Dear colleague,

The trace of a product of exponentials of fermion bilinears, a sum over 2^N many-particle states, equals one determinant of size N × N. I will derive this for you from the anticommutation rules, recast it as a determinant in space and imaginary time, and use it to write the partition function of the Hubbard model as a sum over auxiliary fields of a product of two determinants.

I start from a finite number N of orthonormal orbitals, whose creation and annihilation operators obey

c_i c†_j + c†_j c_i = δ_ij,   c†_i c†_j + c†_j c†_i = 0.   (1)

The vacuum |0⟩ is normalised and is annihilated by every c_i. For each subset S of the orbitals, with members j₁ < j₂ < … < jₙ, I define |S⟩ = c†_j₁ c†_j₂ … c†_jₙ |0⟩. These 2^N states form an orthonormal basis of Fock space. The symbol Tr means the trace over this whole basis, so every particle number n from 0 to N is included.

Now take L bilinears

A_ℓ = Σ_ij c†_i (a_ℓ)_ij c_j,   ℓ = 1, …, L.   (2)

The a_ℓ are arbitrary complex N × N matrices; they need not be Hermitian and need not commute with one another. I write

W = exp(−A₁) exp(−A₂) … exp(−A_L),
B_ℓ = exp(−a_ℓ),   B = B₁ B₂ … B_L.   (3)

Here W is an operator on Fock space, while B is an N × N matrix. With 1 standing for the unit matrix, the statement to be proved is

Tr W = det(1 + B).   (4)

The first step is to find what W does to one creation operator. The rules (1) give

[c†_i c_k, c†_j] = c†_i (c_k c†_j + c†_j c_k) − (c†_i c†_j + c†_j c†_i) c_k = δ_kj c†_i,

so any bilinear A with matrix a satisfies [A, c†_j] = Σ_i c†_i a_ij. Define f_j(u) = exp(−uA) c†_j exp(uA) for real u. Its derivative is

df_j/du = −exp(−uA) [A, c†_j] exp(uA) = −Σ_i f_i(u) a_ij.

This is a linear system with constant coefficients and initial value f_j(0) = c†_j. Its unique solution is f_j(u) = Σ_i c†_i (exp(−ua))_ij, and at u = 1 it reads

exp(−A_ℓ) c†_j exp(A_ℓ) = Σ_i c†_i (B_ℓ)_ij.   (5)

In W c†_j W⁻¹ the innermost conjugation is the one with A_L, which supplies B_L. The next acts on the creation operators just produced and puts B_(L−1) to the left of B_L, and so on out to B₁. The matrices therefore appear in the same order as the operators:

W c†_j W⁻¹ = Σ_i c†_i B_ij.   (6)

Each A_ℓ annihilates the vacuum, because an annihilation operator stands on its right. Every term of the exponential series beyond the first then vanishes on |0⟩, and W|0⟩ = |0⟩.

The second step is to find the diagonal elements of W. Insert W⁻¹W between neighbouring creation operators in W|S⟩ and in front of the vacuum, and use (6) on each of them:

W|S⟩ = Σ B_i₁j₁ B_i₂j₂ … B_iₙjₙ c†_i₁ c†_i₂ … c†_iₙ |0⟩,

where each of i₁, …, iₙ runs over all orbitals. A term with a repeated index vanishes by (1). A term whose indices form a set other than S is orthogonal to |S⟩. In the remaining terms (i₁, …, iₙ) is a permutation of (j₁, …, jₙ), and restoring the ascending order of the operators produces the sign of that permutation. The signed sum over permutations is the Leibniz formula for a determinant, so

⟨S|W|S⟩ = det B_S.   (7)

Here B_S is the n × n matrix that keeps the rows and columns of B belonging to S. For the empty set I define det B_S = 1, in agreement with ⟨0|W|0⟩ = 1.

The third step is to add these elements. Column j of 1 + B is the sum of the unit vector e_j and column j of B. A determinant is linear in each column, so det(1 + B) splits into 2^N determinants, one for each subset S, in which the columns in S come from B and the others are unit vectors. Expanding along a unit column e_j deletes row j and column j with a plus sign, since its nonzero entry lies on the diagonal. After all unit columns have been removed, det B_S is left. Hence

det(1 + B) = Σ_S det B_S = Σ_S ⟨S|W|S⟩ = Tr W,

which proves (4).

You can draw two consequences at once. For a single factor whose matrix is βh, with β = 1/(k_B T) at temperature T and h a Hermitian one-particle Hamiltonian with eigenvalues ε_j, equation (4) becomes Π_j [1 + exp(−βε_j)], the grand partition function of free fermions with energies measured from the chemical potential. Next, multiplying B by a number z multiplies each n × n minor by zⁿ, so that

det(1 + zB) = Σ_n zⁿ Trₙ W,   (8)

where Trₙ is the trace over the states with n particles. The trace at fixed particle number is thus the coefficient of zⁿ.

The fourth step trades the product of L matrices for one larger matrix. For L ≥ 2, let M act on a column of L vectors ψ₁, …, ψ_L, each with N components, by the rule

(Mψ)_ℓ = ψ_ℓ − B_ℓ ψ_(ℓ+1),   with ψ_(L+1) = −ψ₁.

The last condition is antiperiodicity in the index ℓ. The NL × NL matrix M has unit blocks on its diagonal, the blocks −B₁, …, −B_(L−1) just above the diagonal, and the block +B_L in the lower left corner. For L = 3 its block rows are

(  1    −B₁    0  )
(  0     1    −B₂ )
(  B₃    0     1  ).

Adding a matrix multiple of another block row to the first block row leaves det M unchanged, because it amounts to multiplying M from the left by a triangular matrix with unit diagonal. Add B₁ times the second row, then B₁B₂ times the third, and continue. Each addition before the last cancels the off-diagonal block of the first row and creates a new one, longer by one factor, in the next column. Before the last addition the first row holds 1 in column 1 and −B₁…B_(L−1) in column L. Adding B₁…B_(L−1) times the last row cancels that block and brings in the corner block, so the first row becomes (1 + B, 0, …, 0).

The determinant is now det(1 + B) times the determinant of what remains when the first block row and column are deleted. That remainder is upper triangular with unit diagonal, and its determinant is 1. We have

Tr W = det(1 + B₁B₂…B_L) = det M.   (9)

The elimination used no property of the blocks B_ℓ other than their size, so the second equality holds for any N × N matrices. With a periodic condition the corner block would be −B_L, and the same elimination would give det(1 − B). By (8) with z = −1, this is the trace with every state of odd particle number counted negatively. The antiperiodic corner is therefore what gives all particle numbers the same sign.

The fifth step brings in the interaction. From here on N counts lattice sites, each with two spin orbitals labelled σ = +1 (↑) and σ = −1 (↓), and n_iσ = c†_iσ c_iσ. I take the Hubbard Hamiltonian H = K + V, with

K = Σ_σ Σ_ij c†_iσ h_ij c_jσ,
V = U Σ_i (n_i↑ − 1/2)(n_i↓ − 1/2).

The matrix h is real and symmetric, with the hopping amplitudes off the diagonal and −μ on it, where μ is the chemical potential. I take U ≥ 0. Multiplied out, V contains U n_i↑ n_i↓, a shift −U/2 of each orbital energy and a constant U/4 per site; this fixes my zeros of μ and of energy.

To evaluate Z = Tr exp(−βH), divide β into L slices of imaginary time, Δτ = β/L, and define

Z_L = Tr [exp(−ΔτK) exp(−ΔτV)]^L.   (10)

By cyclic invariance of the trace, Z_L = Tr Q^L with Q(Δτ) = exp(−ΔτK/2) exp(−ΔτV) exp(−ΔτK/2). This operator is Hermitian and positive definite, so Z_L > 0. It also satisfies Q(−Δτ) = Q(Δτ)⁻¹, so the power series of ln Q about Δτ = 0 is odd and begins with −ΔτH. Then L ln Q = −β[H + O(Δτ²)], and at fixed β and N

Z_L = Z + O(Δτ²).   (11)

The operator V is quartic, so (9) does not yet apply to (10). I remove the quartic term on each site with the discrete Hubbard–Stratonovich identity

exp[−ΔτU (n↑ − 1/2)(n↓ − 1/2)] = C Σ_(s = ±1) exp[λs (n↑ − n↓)],
C = (1/2) exp(−ΔτU/4),   cosh λ = exp(ΔτU/2).   (12)

Both sides are diagonal in the occupations, so you can verify it on the four states of the site. For an empty or doubly occupied site the left side is exp(−ΔτU/4) and the right side is 2C, which is the same. For a singly occupied site the left side is exp(ΔτU/4) and the right side is 2C cosh λ, which is again the same. Since U ≥ 0, the number λ is real, and I choose λ ≥ 0.

The terms of V on different sites commute, so (12) can be applied to every site in every slice. This introduces NL variables s_iℓ = ±1, whose 2^(NL) configurations s are the auxiliary fields. For a fixed field, the operator under the trace is a product of 2L exponentials of bilinears in the 2N spin orbitals. None of these bilinears mixes the spins, so their matrices are block diagonal in spin, and the determinant in (4) factorises into one determinant for each spin. Let D_ℓ be the diagonal matrix with entries s_1ℓ, …, s_Nℓ, and join the two factors of each slice into

B_ℓσ = exp(−Δτh) exp(σλD_ℓ),   B_σ = B_1σ B_2σ … B_Lσ.

With M_σ built from the blocks B_ℓσ as in the fourth step, the result is

Z_L = C^(NL) Σ_s det M↑(s) det M↓(s),
det M_σ = det(1 + B_σ).   (13)

Equations (4) and (9) rest on a finite set of orbitals, the rules (1), bilinears of the number-conserving form (2), and a trace over all particle numbers. Equation (13) uses in addition the on-site interaction and the spin-independent matrix h. It holds at each L ≥ 2, and by (11) it tends to Z as L → ∞.

The terms of (13) are real, and two further premises make them non-negative. Suppose that the sites fall into two sublattices, with every hopping amplitude joining one to the other, and that μ = 0. Let P be the diagonal matrix with +1 on one sublattice and −1 on the other, so that PhP = −h and h has zero trace. The substitution c_iσ → P_ii c†_iσ then leaves H unchanged and turns n_iσ into 1 − n_iσ, so the mean filling is one electron per site.

Write X′ for the transpose of the inverse of a matrix X; this operation keeps the order of a product. Because h is symmetric, (B_ℓ↑)′ = exp(Δτh) exp(−λD_ℓ). Because P commutes with D_ℓ, it follows that P (B_ℓ↑)′ P = B_ℓ↓, and hence P (B↑)′ P = B↓. Transposition and conjugation by P preserve determinants, so

det(1 + B↓) = det(1 + B↑⁻¹) = det(1 + B↑)/det B↑.

The determinant of a matrix exponential is the exponential of the trace, which gives det B↑ = exp(λm) with m = Σ_iℓ s_iℓ. Therefore

det M↑ det M↓ = exp(−λm) (det M↑)² ≥ 0.   (14)

Under these premises the numbers p(s) = C^(NL) det M↑ det M↓ / Z_L are non-negative and add up to 1, so you can use them as probabilities for Monte Carlo sampling of the fields.

For the numerical illustration I take four sites on a ring, with hopping amplitude −t between neighbours and μ = 0. With one π orbital per carbon atom, this is the Hubbard model of square cyclobutadiene; with one bound orbital per donor, it models four donors on a square in a semiconductor. I set the energy scale for the donor model, with assumed parameters t = 1 meV and U = 4 meV, and work at T = 20 K with L = 2 slices. The results belong to this model. The pure numbers among them depend on t, U and T through U/t = 4 and βt = 0.580, so they also hold for the π model at the same two ratios.

Here h = −tR, where R has entries 1 between neighbours and 0 elsewhere. Its eigenvalues are 2, 0, 0 and −2, so R³ = 4R. With x = Δτt = 0.290, the exponential series sums to

exp(−Δτh) = 1 + (1/2) sinh(2x) R + (1/4) [cosh(2x) − 1] R².

Its entries are cosh²x = 1.087 on the diagonal, sinh x cosh x = 0.3067 between neighbours, and sinh²x = 0.08655 between opposite sites. Equation (12) gives λ = 1.184 and C = 0.3741.

Choose the field (+, +, −, +) in the first slice and (+, +, −, −) in the second, for which m = 2. For each spin you can now compare the trace over its 16 Fock states with the 4 × 4 determinant and with the 8 × 8 determinant:

spin ↑:   Tr W = 389.315,   det(1 + B↑) = 389.315,   det M↑ = 389.315;
spin ↓:   Tr W = 36.4808,   det(1 + B↓) = 36.4808,   det M↓ = 36.4808.

The three values in each line agree, as (9) requires. Sites 1 and 3 form one sublattice and sites 2 and 4 the other, so (14) applies, and the ratio det M↓/det M↑ = 0.09370 equals exp(−2λ). This field has probability p = 0.00637.

Summing (13) over all 2⁸ fields gives Z₂ = 854.767. Evaluating (10) directly on the 4⁴ many-electron states of the ring, with no auxiliary field, gives the same value, 854.767. Diagonalising H on those states gives Z = 827.981, so two slices overestimate Z by 3.2 percent. The grand potential −k_B T ln Z is −11.58 meV, against −11.63 meV from the determinant sum. The difference comes from the time slicing in (10), and by (11) it is of order 1/L² as L grows at fixed temperature.

Replacing Z by the determinant sum (13) at a fixed number of slices becomes less accurate on cooling, because each slice Δτ = β/L grows longer. The figure shows the grand potential of the ring against temperature, from the diagonalisation of H and from the sum with L = 2 slices, for t = 1 meV, U = 4 meV and μ = 0. You can see that the two curves nearly coincide at the 20 K of the example and above, while at lower temperatures the two-slice result falls increasingly below the exact one, so that more slices are needed there.

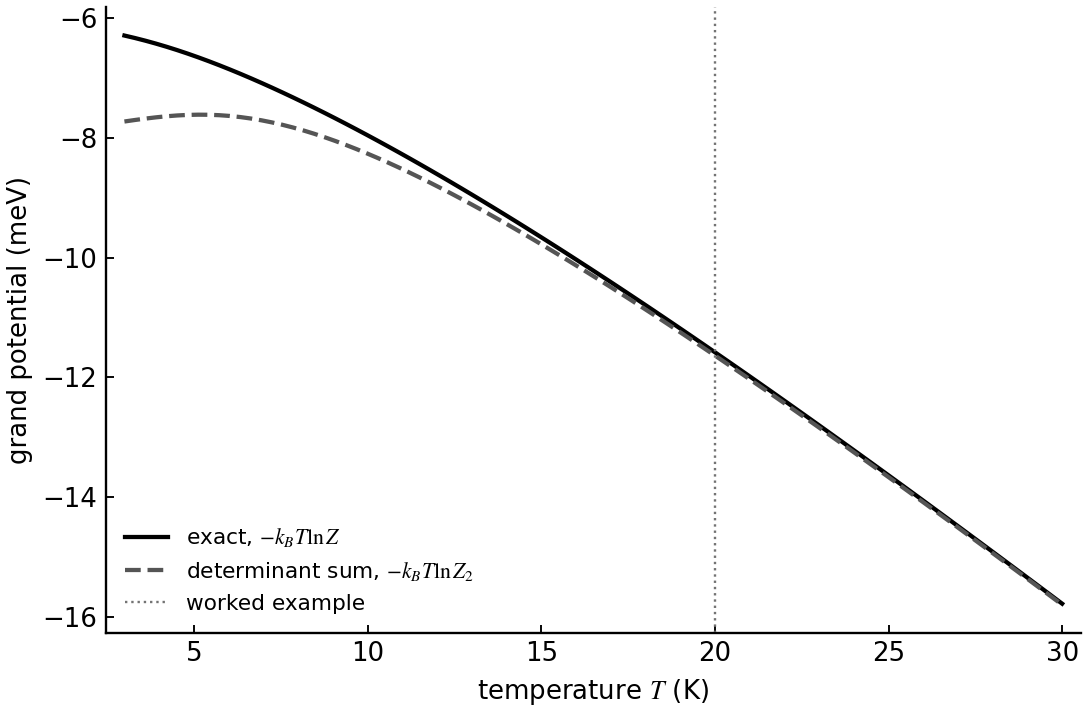

